Phase of forward-scattering photoelectron holography: notes for H₂ and D₂ at 800 nm

The result I want

An electron leaves a molecule in a linearly polarised laser field at time t₀ and is driven back to the core at tᵣ. Part of its wave passes the core undisturbed (the direct wave) and part is scattered through a small angle (the rescattered wave). Both parts reach the same final momentum, with component p⊥ across the polarisation axis. With τ = tᵣ − t₀, electron mass m and forward scattering amplitude f, I show twice that to leading order in p⊥

Δφ = φ(rescattered) − φ(direct) = p⊥²τ/(2mħ) + arg f.   (1)

The fringes Δφ = 2πn then give the legs of the "spider" in the momentum distribution. In atomic units, with arg f = 0, they lie at p⊥ = √(4πn/τ).

Conventions and shared kinematics

The electron has charge −e. The polarisation axis is z, and the field is F(t) = F₀ cos ωt in the dipole approximation. I write a(t) = eA_z(t) = −P sin ωt with P = eF₀/ω, so that F = −dA_z/dt. The canonical momentum p is conserved away from the core, and the kinetic momentum along z is p_z + a(t). Phases are those of wavefunctions with time factor exp(−iEt/ħ), and f is defined by the outgoing wave f exp(ikr)/r added to exp(ikz). After the pulse a = 0, so p is the detected momentum.

The nuclei are clamped, and H₂ and D₂ get the same two-centre core with a short-range potential V(r). I represent the emission burst by one real birth time t₀ with zero longitudinal velocity, in the quarter cycle 0 < ωt₀ < π/2. Both waves share this t₀. Then p_z = −a(t₀) = P sin θ₀, with θ₀ = ωt₀. Integrating the velocity from the core at t₀ and asking for z = 0 at θᵣ = ωtᵣ gives

cos θᵣ − cos θ₀ + (θᵣ − θ₀) sin θ₀ = 0.   (2)

I keep the first return. The kinetic momentum there is

πᵣ = m vᵣ = P (sin θ₀ − sin θᵣ).   (3)

The field strength has cancelled from (2). At a fixed birth phase, τ = (θᵣ − θ₀)/ω therefore depends on the wavelength but not on the intensity.

The source amplitude D(p⊥) is taken real and positive, with D(p⊥) = D(0) exp(−p⊥²/2w²). I first take the limit in which its spread w is large enough that ε = mħ/(w²τ) → 0, and restore ε afterwards.

Route A: stationary action in the strong-field amplitude

Let the bound energy be −W and let T be a late time after the pulse. The direct amplitude is a sum over birth times of −(i/ħ) D exp(iS_d/ħ), with

S_d = −∫ from t₀ to T of [p⊥² + (p_z + a)²]/(2m) dt + W t₀.

For one scattering event the electron travels with an intermediate momentum k until tᵣ. The amplitude carries a further factor −i/ħ, the matrix element Ṽ(q) = ∫ V(r) exp(−iq·r) d³r with q = (p − k)/ħ, and an integral over tᵣ and d³k/(2πħ)³. Its action is

S_r = −∫ from tᵣ to T of [p⊥² + (p_z + a)²]/(2m) dt − ∫ from t₀ to tᵣ of [k⊥² + (k_z + a)²]/(2m) dt + W t₀.

I compare the two integrands at the same t₀. The term W t₀ is common to both and drops out.

Step A1, the stationary path. Stationarity in k⊥ gives k⊥ = 0. Stationarity in k_z and tᵣ gives

∫ from t₀ to tᵣ of (k_z + a) dt = 0,   (4)
(k_z + aᵣ)² = (p_z + aᵣ)² + p⊥².   (5)

These state that the electron returns to the core and scatters elastically. At p⊥ = 0 the forward solution is k_z = p_z, and (4) becomes (2). The two actions are then equal, so ΔS = S_r − S_d vanishes at p⊥ = 0.

Step A2, the growth of the phase. Put u = p⊥² and hold p_z and t₀ fixed. Because S_r is stationary in k and tᵣ, their change with u contributes nothing to its first derivative. The explicit dependence remains:

dS_r/du = −(T − tᵣ)/(2m),   dS_d/du = −(T − t₀)/(2m).

Subtracting,

d(ΔS)/du = (tᵣ − t₀)/(2m).   (6)

This holds along the whole family of stationary paths, with tᵣ taken at the current u. Integrating from u = 0 gives ΔS = p⊥²τ/(2m) to leading order, where τ is the return interval at p⊥ = 0.

Step A3, the next term. Differentiating (5) at u = 0 gives πᵣ dk_z = du/2. Differentiating (4) gives τ dk_z + πᵣ dtᵣ = 0. Hence dtᵣ/du = −τ/(2πᵣ²), and with (6)

ΔS = [p⊥²τ/(2m)] [1 − p⊥²/(4πᵣ²) + …].   (7)

Step A4, the constant phase. The Gaussian integrals around the stationary path could add a phase of their own, so I work them out at p⊥ = 0.

The integral over k⊥ is ∫ d²k exp(−ik²τ/2mħ) = 2πmħ/(iτ).

For k_z and tᵣ the second derivatives of S_r are −τ/m for k_z twice, −vᵣ for the mixed one, and (p_z − k_z)(da/dt)/m = 0 for tᵣ twice. The integral over the deviation of tᵣ yields 2πħ δ(vᵣ δk), and the one over δk then leaves 2πħ/vᵣ, which is real and positive.

The ratio of the rescattered to the direct integrand is therefore

R = −(i/ħ) · Ṽ/(2πħ)³ · 2πmħ/(iτ) · 2πħ/vᵣ · [D(0)/D(p⊥)] exp(iΔS/ħ).

The first Born amplitude is f = −mṼ/(2πħ²). The two factors of i cancel, and

R = [f/(vᵣτ)] [D(0)/D(p⊥)] exp(iΔS/ħ).   (8)

With D real and positive, arg R is (1).

Route B: a diffracting wave and a thin scatterer

Here I use neither the action integrals nor a sum over paths. I propagate the transverse wavefunction and let the core act on it as a thin phase plate.

Step B1, free spreading. In the dipole field the Hamiltonian is a sum of a transverse part p⊥²/(2m) and a longitudinal part (p_z + a)²/(2m). The wave factorises, and the longitudinal factor is common to both final parts. The transverse factor starts at t₀ as D(p⊥) in momentum space and arrives at tᵣ as

Φ(p⊥) = D(p⊥) exp(−ip⊥²τ/2mħ).   (9)

If nothing scattered, this would be the whole answer. It is the direct wave.

Step B2, the amplitude on the core. The position-space wave on the axis is the integral of (9) over d²p/(2πħ)². With y = p⊥²τ/(2mħ) and the Gaussian source it becomes

Φ₀ = D(0) · m/(2πħτ) · ∫ from 0 to ∞ of exp[−(ε + i)y] dy = D(0) · m/(2πħτ) · 1/(i + ε).   (10)

For ε → 0 this is D(0) m/(2πiħτ). The spreading has turned the phase on the axis by −π/2.

Step B3, the plate. The electron crosses the core with speed vᵣ. I freeze its transverse coordinate ρ during the crossing. The Schrödinger equation then multiplies the wave by exp(iχ), with

χ(ρ) = −(1/ħvᵣ) ∫ V(ρ, z) dz.

I write exp(iχ) = 1 + (exp(iχ) − 1). The first term leaves the direct wave (9) as it was. The second term is confined to the core, where I replace Φ by its value on the axis. The rescattered wave in transverse momentum space is thus

Φ_s(p⊥) = Φ₀ ∫ d²ρ exp(−ip⊥·ρ/ħ) [exp(iχ) − 1].   (11)

Step B4, the link to f. By Weyl's expansion a spherical wave f exp(ikr)/r contains the transverse component p⊥ with weight 2πi f/k_z. At small angles k_z → kᵣ = mvᵣ/ħ. The integral in (11) is the same weight for unit incident amplitude, so it equals 2πi f/kᵣ. For weak V this reads f = (kᵣ/2π) ∫ χ exp(−ip⊥·ρ/ħ) d²ρ = −mṼ/(2πħ²), which is the Born amplitude of route A.

Step B5, the ratio. Dividing (11) by (9) for ε → 0,

Φ_s/Φ = (2πi f/kᵣ) · m/(2πiħτ) · [D(0)/D(p⊥)] exp(ip⊥²τ/2mħ)
= [f/(vᵣτ)] [D(0)/D(p⊥)] exp(ip⊥²τ/2mħ).

The phase is (1), and the modulus agrees with (8). In this picture the −π/2 of the spreading wave is undone by the +π/2 with which a spherical wave feeds its transverse components.

Fringes

The yield is proportional to |D(p⊥)|² [1 + |R|² + 2|R| cos Δφ]. I label the fringes by the condition Δφ = 2πn. If α = arg f is constant over the fringes considered, then for 2πn ≥ α

p⊥,n = √[2mħ(2πn − α)/τ].   (12)

For α = 0 this becomes √(4πn mħ/τ), and the transverse energies are p⊥,n²/(2m) = nh/τ, equally spaced.

To fix α, I give the core two equal attractive Gaussian wells of depth U and width s, centred at ±d/2. Their transform is

Ṽ(q) = −2U (2π)^(3/2) s³ exp(−q²s²/2) cos(q·d/2).

The Born amplitude is then positive, and α = 0, as long as |q·d| < π. To leading order |q| = p⊥/ħ. For an assumed separation d = 0.08 nm, the third fringe computed below has p⊥d/ħ = 1.09, which is below π. The condition is met for every orientation of the molecular axis. Nuclear masses do not enter (1), (2) or Ṽ, so in this model H₂ and D₂ have the same hologram.

Numbers at 800 nm

I choose a peak intensity of 10¹⁴ W/cm² and a birth phase θ₀ = 0.3 rad. Equation (2) gives θᵣ = 4.44 rad and τ = 1.76 fs. The energy step h/τ is 2.35 eV. In units of ħ/a₀, with a₀ the Bohr radius, the fringes for α = 0 are

n = 1: p⊥ = 0.416
n = 2: p⊥ = 0.588
n = 3: p⊥ = 0.720

The return momentum is πᵣ = 1.18 ħ/a₀. At the first fringe the correction in (7) lowers the kinetic phase by the fraction 0.0310. Solving (4) and (5) there without expansion gives a kinetic phase of 6.086 rad, against 6.088 rad from (7) and 2π from the leading term.

The leading-order kinetic phase p⊥²τ/(2mħ) is compared with the unexpanded solution of (4) and (5) in the plot against p⊥, at 800 nm, 10¹⁴ W/cm² and θ₀ = 0.3 rad. The unexpanded phase falls increasingly below the leading order as p⊥ grows. For α = 0 and ε → 0 it therefore reaches the fringe levels 2πn at slightly larger p⊥, and the shift is greater for n = 2 than for n = 1.

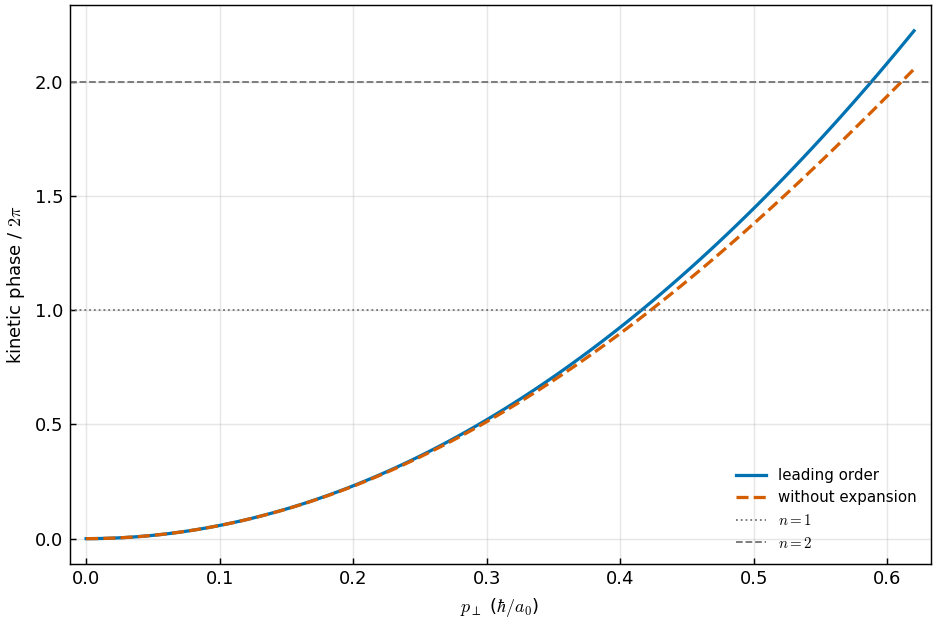

A finite source width changes the constant phase. By (10), the factor 1/i becomes 1/(i + ε), which adds arctan ε to Δφ. The k⊥ integral of route A changes in the same way when D(k⊥) is kept inside it. For an assumed w = 0.25 ħ/a₀ I get ε = 0.220 and an added phase of 0.217 rad. This moves the first fringe from 0.416 to 0.409 ħ/a₀.

Scaling with wavelength and intensity

At a fixed birth phase, (2) fixes θᵣ − θ₀, so τ ∝ λ. For constant α every fringe position, and every spacing between fringes, scales as λ^(−1/2), and the intensity drops out. Going from 800 nm to 1600 nm moves the first fringe to 0.294 ħ/a₀.

A cut through the spectrum at fixed p_z is a different comparison, because sin θ₀ = p_z/P shifts the birth phase. Differentiating (2) gives

dθᵣ/dθ₀ = −(θᵣ − θ₀) cos θ₀/(sin θ₀ − sin θᵣ).

At fixed p_z and λ, dθ₀/d ln F₀ = −tan θ₀. Together these give

d ln τ/d ln F₀ = B = tan θ₀/(θᵣ − θ₀) + sin θ₀/(sin θ₀ − sin θᵣ).   (13)

Since p⊥,n ∝ τ^(−1/2) and the intensity I ∝ F₀², the local exponent is d ln p⊥,n/d ln I = −B/4 = −0.0774. Its magnitude is below 1/10, which is the weak intensity dependence at fixed p_z. At fixed p_z and F₀ the wavelength exponent is −(1 + B)/2 = −0.655. The exponent −1/2 belongs to the comparison at equal birth phase.

What each route assumes

Both routes use the dipole approximation, clamped nuclei, a short-range core potential, one real birth time, the first return alone, and a source amplitude without a p⊥-dependent phase. Equation (1) is the leading order in p⊥/πᵣ, for ε → 0.

Route A assumes in addition:
– a single scattering event, so f is the first Born amplitude;
– stationary-phase integration over k and tᵣ, with D and Ṽ varying slowly around the stationary path;
– vᵣ ≠ 0, so that the integral over k_z and tᵣ is regular.
It keeps the longitudinal momentum exchange with the core, and this is what produces the correction in (7).

Route B assumes in addition:
– a transverse coordinate frozen during the crossing, and small scattering angles;
– no longitudinal momentum exchange, so its kinetic phase stops at p⊥²τ/(2mħ);
– an incident wave that is uniform over the core. At a centre d/2 off the axis, the curvature phase m(d/2)²/(2ħτ) is 0.00393 rad for the assumed d.
It does not require χ to be small, so f may go beyond the Born amplitude within the thin-plate description.